# Drain-current undershoot without excess depletion in an electrochemical transistor

We modelled a PEDOT:PSS transistor channel, 100 µm square and 100 nm thick, using typical material parameters. A gate step from 0.10 to 0.30 V drives cations into the film, where they displace holes and lower its conductance. The drain is held at +0.05 V relative to the source, so holes enter at the drain and leave at the source. Figure 1 compares the currents at the two contacts for two electrolyte conductivities.

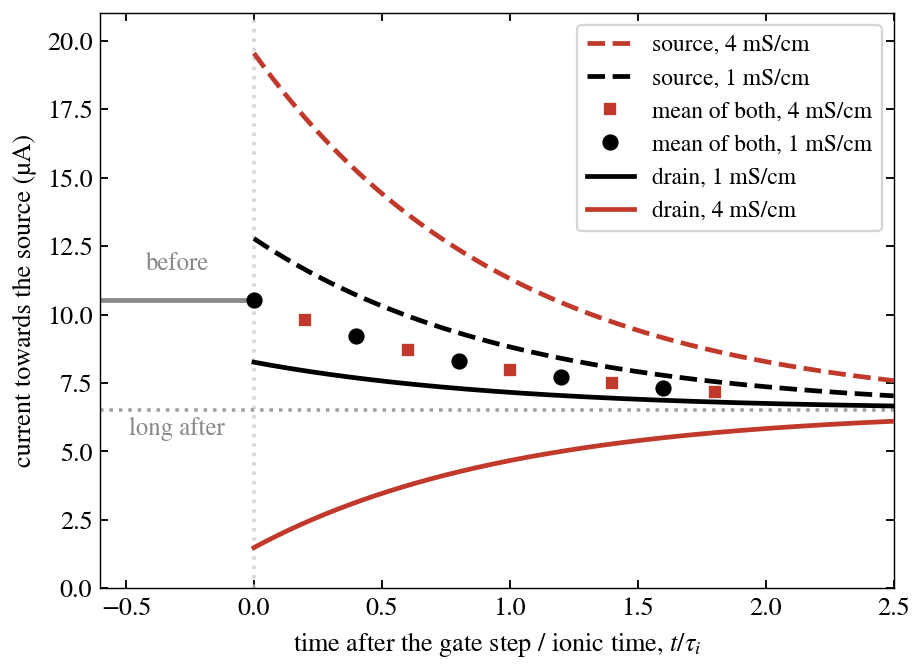

**Figure 1. Contact currents after a gate step.** Calculated source (dashed) and drain (solid) currents for electrolyte conductivities of 1 mS/cm (black) and 4 mS/cm (red); symbols show the mean of the two currents. Grey lines mark the steady current before the step (solid) and long after it (dotted). Time is in units of the ionic charging time $\tau_i$, which is 1.77 ms at 1 mS/cm and 0.443 ms at 4 mS/cm. The model assumes uniform ion charging through a single series resistance, constant hole mobility and ideal contacts.

## The film loses holes steadily while the drain current recovers

In the more conductive electrolyte, the drain current drops to about 1.5 µA, far below its final level, and then climbs back. Read alone, this trace suggests that the film is depleted too far and then partly refilled. The source current contradicts that reading: at the same instant it jumps up to about 19.5 µA, although the gate step is switching the film towards lower conductance.

The mean of the two currents resolves the conflict. It starts at the level from before the step and falls steadily, and the red and black symbols interleave on a single curve. This mean is the conduction current, proportional to the hole charge still in the film. At the first instant no holes have yet been lost, so the jumps at the contacts are not changes in conductance. They come from displaced holes on their way out. Because the voltage between the contacts is fixed, the displaced-hole current can add no net voltage drop along the film. In a uniformly charging film it must therefore split equally, adding to the source current and opposing the drain current. The common curve follows from this equal split; uneven charging would require a weighted mean.

The vertical gap between a dashed curve and the solid curve of the same colour is thus the ionic charging current. It starts at about 18 µA for red and 4.5 µA for black, yet both electrolytes deliver the same charge. For an exponential decay, the charge is the initial current times $\tau_i$:

$$
18\ \mu\mathrm{A}\times0.443\ \mathrm{ms}\approx4.5\ \mu\mathrm{A}\times1.77\ \mathrm{ms}\approx8\ \mathrm{nC}.
$$

This matches the film capacitance of 40 nF multiplied by the 0.20 V step. The better electrolyte removes no more holes; it removes them faster.

## Where the undershoot begins

The drain current undershoots when half the initial gap exceeds the height of the first symbol above the dotted line, about 4 µA. Half the gap is 9 µA for red, which undershoots, and 2.25 µA for black, which does not. Since the initial gap is proportional to the electrolyte conductivity $\kappa$, the boundary lies at

$$
\kappa\approx\frac{4}{2.25}\times1\ \mathrm{mS/cm}\approx1.8\ \mathrm{mS/cm}.
$$

At this conductivity the drain current would step directly to its final value, while the film was still losing holes. A flat drain trace is therefore no proof that charging has finished.

The boundary is good to roughly 10%, because the series resistance was estimated by treating the film as an equipotential disk. Letting the potential vary along the channel raises the initial drain current at 4 mS/cm from 1.49 to 1.66 µA, which leaves the undershoot intact. With the drain bias reversed, the contacts exchange roles and any undershoot appears at the source.